# Buying transconductance with width instead of current

An amplifying transistor is often specified by its transconductance $g_m$, the change in drain current per change in gate voltage. The same $g_m$ can come from a narrow device carrying a large current or from a wide one carrying less. Suppose a sensor front end needs 1 mS and can spare 50 µA. The curves below show the current needed at each width for three gate insulators, all 2.4 nm thick. They come from an analytic long-channel model of a silicon-like double-gate transistor at 325 K, with a gate length of 0.5 µm and constant mobility.

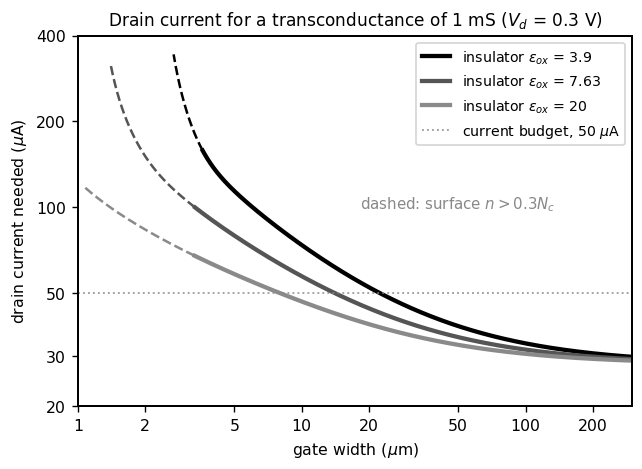

Start at the right edge, where the three curves draw together. A very wide device needs little charge per unit area, so almost no voltage is lost across the insulator and the potential in the body follows the gate. The current then grows as $\exp(V_g/V_t)$, where $V_g$ is the gate voltage and $V_t = k_BT/q$ is the thermal voltage, 28 mV here. Differentiating gives $g_m = I/V_t$, and hence a floor for the current:

$$I_{\min} = g_m V_t = 1\ \text{mS} \times 28\ \text{mV} = 28\ \mu\text{A}.$$

The floor contains neither the width nor the insulator. A budget of 25 µA could not be met by any device in this family at this temperature.

Now move left. A narrower device must hold more charge under each square micrometre of gate. More of any change in gate voltage then drops across the insulator, and each microampere yields less transconductance. A higher permittivity $\epsilon_{ox}$ reduces that loss, which is why the curves fan out.

**Choosing the insulator.** Suppose the layout allows a width of 10 µm. Go up from that mark on the horizontal axis and see which curves you meet before the dotted budget line: they are the insulators that qualify. If the process offers only $\epsilon_{ox} = 3.9$, follow the black curve to its own crossing with the dotted line. The device there is nearly three times as wide as the one at the light grey crossing.

**Choosing the width.** Stay on the light grey curve and tighten the budget from 50 to 35 µA. The current falls by 30 %, but the width grows about fourfold. The reason is the floor: the excess above 28 µA has shrunk from 22 to 7 µA, and it is this excess that width reduces.

So compare the budget with $g_mV_t$ first. If it is well above the floor, a better insulator saves a useful amount of width or current. If it is only a few microamperes above, expect a very wide device whichever insulator you choose. If it is below, lower the temperature or ask for less transconductance.

Keep the choice on the solid parts of the curves. On the dashed parts the electron density at the surface exceeds 0.3 of the band's effective density of states $N_c$, and the Boltzmann statistics used in the model fail.

Timing: the run behind this took 0.04 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
